\section{Time--conversion law for silane pyrolysis with hydrogen inhibition}

Silylene, $\mathrm{SiH_2}$, is formed from silane together with hydrogen and is consumed either by that hydrogen or by more silane. This competition makes the rate depend on the hydrogen concentration. The two rate equations can nevertheless be integrated in closed form, because the stoichiometry ties hydrogen to silane.

\subsection{Premises and conventions}

The mechanism consists of the elementary steps
\begin{align}
\mathrm{SiH_4} &\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}} \mathrm{SiH_2}+\mathrm{H_2}, \label{eq:step1}\\
\mathrm{SiH_2}+\mathrm{SiH_4} &\overset{k_2}{\longrightarrow} \mathrm{Si_2H_6}. \label{eq:step2}
\end{align}
Let $S$, $H$, $X$ and $D$ denote the concentrations of $\mathrm{SiH_4}$, $\mathrm{H_2}$, $\mathrm{SiH_2}$ and $\mathrm{Si_2H_6}$. The premises are as follows.
\begin{enumerate}
\item The gas is homogeneous and has constant volume and temperature. Surface reactions are omitted.
\item Disilane is not lost, neither by the reverse of step \eqref{eq:step2} nor by any other reaction.
\item The coefficients $k_1>0$, $k_{-1}\ge 0$ and $k_2>0$ are constant during the run. Any dependence on collision partners is contained in their values.
\item Silylene is stationary: $dX/dt$ is neglected beside its rate of formation $k_1S$.
\end{enumerate}
Time $t=0$ is a moment at which silylene is already stationary. The concentrations at that moment are $S_0>0$ and $H_0\ge 0$.

\subsection{The rate equation}

Mass-action kinetics gives
\begin{align}
\frac{dS}{dt} &= -k_1S+k_{-1}HX-k_2XS, \label{eq:dS}\\
\frac{dX}{dt} &= k_1S-k_{-1}HX-k_2XS, \label{eq:dX}\\
\frac{dH}{dt} &= k_1S-k_{-1}HX, \label{eq:dH}\\
\frac{dD}{dt} &= k_2XS. \label{eq:dD}
\end{align}
Setting the right-hand side of \eqref{eq:dX} to zero yields
\begin{equation}
X=\frac{k_1S}{Q},\qquad Q=k_{-1}H+k_2S. \label{eq:X}
\end{equation}
The same condition reads $k_1S-k_{-1}HX=k_2XS$. Inserted in \eqref{eq:dS} and \eqref{eq:dH}, it gives
\begin{equation}
\frac{dS}{dt}=-2k_2XS,\qquad \frac{dH}{dt}=k_2XS=\frac{dD}{dt}. \label{eq:pair}
\end{equation}
The factor 2 counts the two silane molecules used per disilane molecule: one forms the silylene and the other captures it. The net reaction is therefore
\begin{equation}
2\,\mathrm{SiH_4}\longrightarrow \mathrm{Si_2H_6}+\mathrm{H_2}. \label{eq:net}
\end{equation}
With \eqref{eq:X}, the silane equation becomes
\begin{equation}
\frac{dS}{dt}=-\frac{2k_1k_2S^2}{k_{-1}H+k_2S}. \label{eq:rate}
\end{equation}
For $k_{-1}>0$, a larger $H$ at the same $S$ enlarges the denominator and slows the loss of silane. This is the hydrogen inhibition.

\subsection{Elimination of hydrogen and integration}

Equation \eqref{eq:pair} implies $dH/dt=-\tfrac12\,dS/dt$. Integration from $t=0$ gives
\begin{equation}
H=H_0+\frac{S_0-S}{2}. \label{eq:H}
\end{equation}
Hence
\begin{equation}
k_{-1}H+k_2S=k_{-1}\left(H_0+\frac{S_0}{2}\right)+\left(k_2-\frac{k_{-1}}{2}\right)S. \label{eq:Q}
\end{equation}
Equation \eqref{eq:rate} now contains $S$ as its sole concentration variable. Separating the variables and integrating from $0$ to $t$, with $y$ as the integration variable for silane, gives
\begin{equation}
2k_1k_2t=\int_S^{S_0}\left[\frac{k_{-1}(H_0+S_0/2)}{y^2}+\frac{k_2-k_{-1}/2}{y}\right]dy. \label{eq:int}
\end{equation}
The first term integrates to a difference of reciprocals and the second to a logarithm:
\begin{equation}
\boxed{\,2k_1k_2t=\left(k_2-\frac{k_{-1}}{2}\right)\ln\frac{S_0}{S}
+k_{-1}\left(H_0+\frac{S_0}{2}\right)\left(\frac1S-\frac1{S_0}\right)\,} \label{eq:law}
\end{equation}
For $0<S\le S_0$ the integrand in \eqref{eq:int} equals $(k_{-1}H+k_2y)/y^2$, with $H$ evaluated at $y$, and is positive. Time therefore rises strictly as $S$ falls, and each $t\ge0$ belongs to one value of $S$. This remains true when $k_2<k_{-1}/2$, where the coefficient of the logarithm is negative.

\subsection{Conversion form and early conversion}

Define the conversion $\xi=1-S/S_0$ and the ratios $\kappa=k_{-1}/k_2$ and $\eta=H_0/S_0$. Division of \eqref{eq:law} by $k_2$ gives
\begin{equation}
2k_1t=-\left(1-\frac{\kappa}{2}\right)\ln(1-\xi)+\kappa\left(\eta+\frac12\right)\frac{\xi}{1-\xi}. \label{eq:xi}
\end{equation}
At fixed rate coefficients and fixed $\eta$, the time to reach a given conversion is thus independent of $S_0$.

For initially pure silane, $\eta=0$. Without inhibition, $\kappa=0$, the time would be $t_{\mathrm{free}}=-\ln(1-\xi)/(2k_1)$. The delay caused by hydrogen is the difference
\begin{equation}
\Delta t=t-t_{\mathrm{free}}=\frac{\kappa}{4k_1}\left[\frac{\xi}{1-\xi}+\ln(1-\xi)\right]. \label{eq:delay}
\end{equation}
The bracket vanishes at $\xi=0$ and has the derivative $\xi/(1-\xi)^2$, so for $\kappa>0$ the delay is positive at every $0<\xi<1$. Expansion of \eqref{eq:xi} with $\eta=0$ gives
\begin{equation}
2k_1t=\xi+\left(\frac12+\frac{\kappa}{4}\right)\xi^2+O(\xi^3). \label{eq:early}
\end{equation}
Inhibition enters at second order because the hydrogen must first be produced by the reaction itself.

Equation \eqref{eq:xi} is plotted for initially pure silane, $\eta=0$, as the reduced time $2k_1t$ needed to reach a conversion $\xi$, with $\kappa$ fixed at 0, 1, 2 and 5. The curves leave the origin with a common slope and separate as hydrogen accumulates, so that a larger $\kappa$ costs increasingly more time at high conversion.

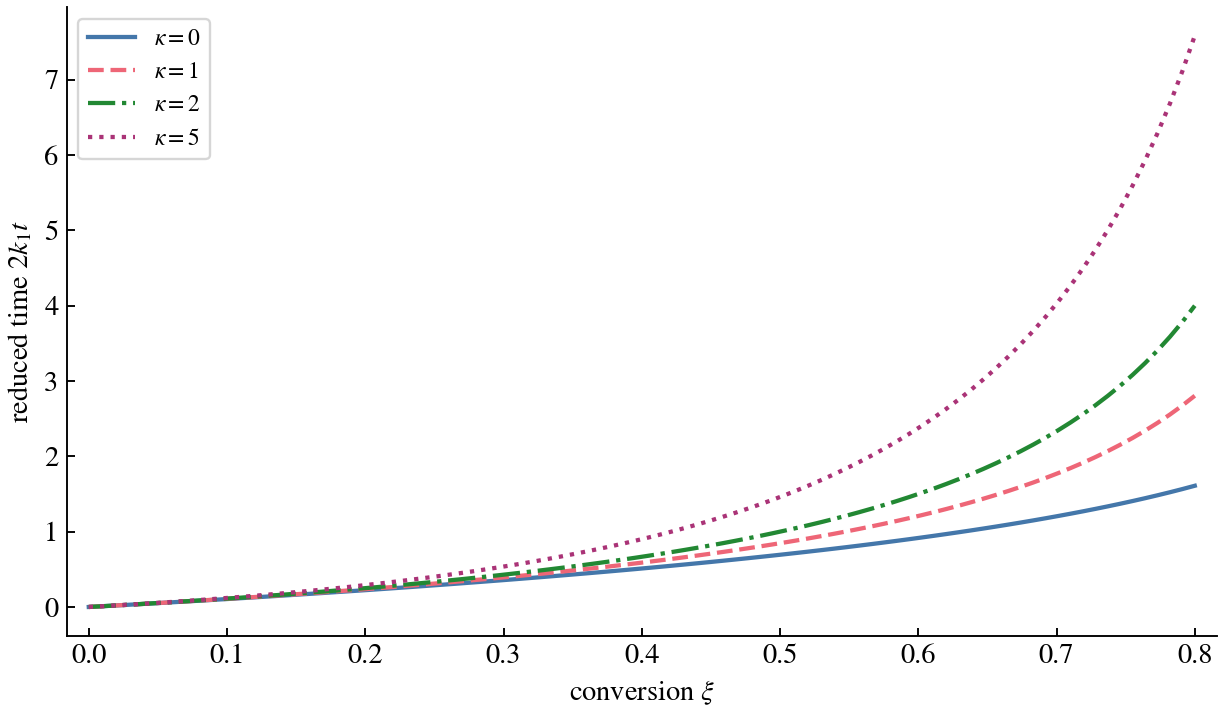

For $0<\kappa<2$ and $\eta=0$, the law can also be solved for the silane concentration. Put $a=1-\kappa/2$, $b=\kappa/2$, $\tau=2k_1t$ and $w=bS_0/(aS)$. Equation \eqref{eq:xi} then reads $a\ln(S_0/S)+bS_0/S=\tau+b$, which is equivalent to
\begin{equation}
we^w=\frac ba\,e^{(\tau+b)/a}.
\end{equation}
Its right-hand side is positive, so $w$ is the value of the principal Lambert function $W$, and
\begin{equation}
\frac{S}{S_0}=\frac{b}{a\,W\!\left(\frac ba e^{(\tau+b)/a}\right)}. \label{eq:lambert}
\end{equation}

\subsection{Consistency of the stationary state}

The neglected derivative can be computed from the solution. Equations \eqref{eq:X} and \eqref{eq:Q} give
\begin{equation}
\frac{dX}{dS}=\frac{k_1k_{-1}(H_0+S_0/2)}{Q^2}.
\end{equation}
Multiplication by $dS/dt=-2k_1k_2S^2/Q$ and division by $k_1S$ lead to
\begin{equation}
\varepsilon=\frac{|dX/dt|}{k_1S}
=\frac{2k_1k_2k_{-1}(H_0+S_0/2)S}{Q^3}
\le\frac{2k_1k_{-1}(H_0+S_0/2)}{k_2^2S^2}. \label{eq:eps}
\end{equation}
The inequality follows from $Q\ge k_2S$. Its right-hand side grows as $S$ falls, so the value at the end of a run bounds $\varepsilon$ throughout that run. The stationary premise is self-consistent when this bound is much smaller than one.

\subsection{Numerical illustration}

Consider a model gas of initially pure $\mathrm{SiH_4}$ at 500 Torr and 680 K, followed to a conversion $\xi=$ 0.05. The assumed rate coefficients are $k_1=$ 5 × 10⁻⁵ $\mathrm{s^{-1}}$, $k_{-1}=$ 10⁻¹² $\mathrm{cm^3\,s^{-1}}$ and $k_2=$ 5 × 10⁻¹¹ $\mathrm{cm^3\,s^{-1}}$. The results below are those of this model.

The ideal-gas law, with $k_{\mathrm B}$ the Boltzmann constant, gives $S_0=p/(k_{\mathrm B}T)=$ 7.10 × 10¹⁸ $\mathrm{cm^{-3}}$, and $H_0=0$. At the chosen conversion, $S=(1-\xi)S_0=$ 6.75 × 10¹⁸ $\mathrm{cm^{-3}}$ and $H=\xi S_0/2=$ 1.78 × 10¹⁷ $\mathrm{cm^{-3}}$. Equation \eqref{eq:law} then yields
\begin{equation}
t=\frac{(k_2-k_{-1}/2)\ln(S_0/S)+(k_{-1}S_0/2)(1/S-1/S_0)}{2k_1k_2},
\end{equation}
that is, $t=$ 513.1 s. Of this time, the hydrogen delay \eqref{eq:delay} accounts for 0.134 s, a fraction 2.61 × 10⁻⁴ of the total.

The bound in \eqref{eq:eps} is 3.12 × 10⁻¹⁵ at the end of the run, which confirms the stationary premise for these coefficients. The premise of no disilane loss can be expressed as a condition as well. A first-order loss with coefficient $k_{\mathrm d}$ would have the rate $k_{\mathrm d}D$, to be compared with the formation rate $k_2XS$. Since $D=H$ here, the loss can be omitted up to the chosen conversion if $k_{\mathrm d}$ is much smaller than $k_2XS/H=$ 0.00190 $\mathrm{s^{-1}}$, evaluated at the end of the run. The model satisfies this condition by its premise $k_{\mathrm d}=0$.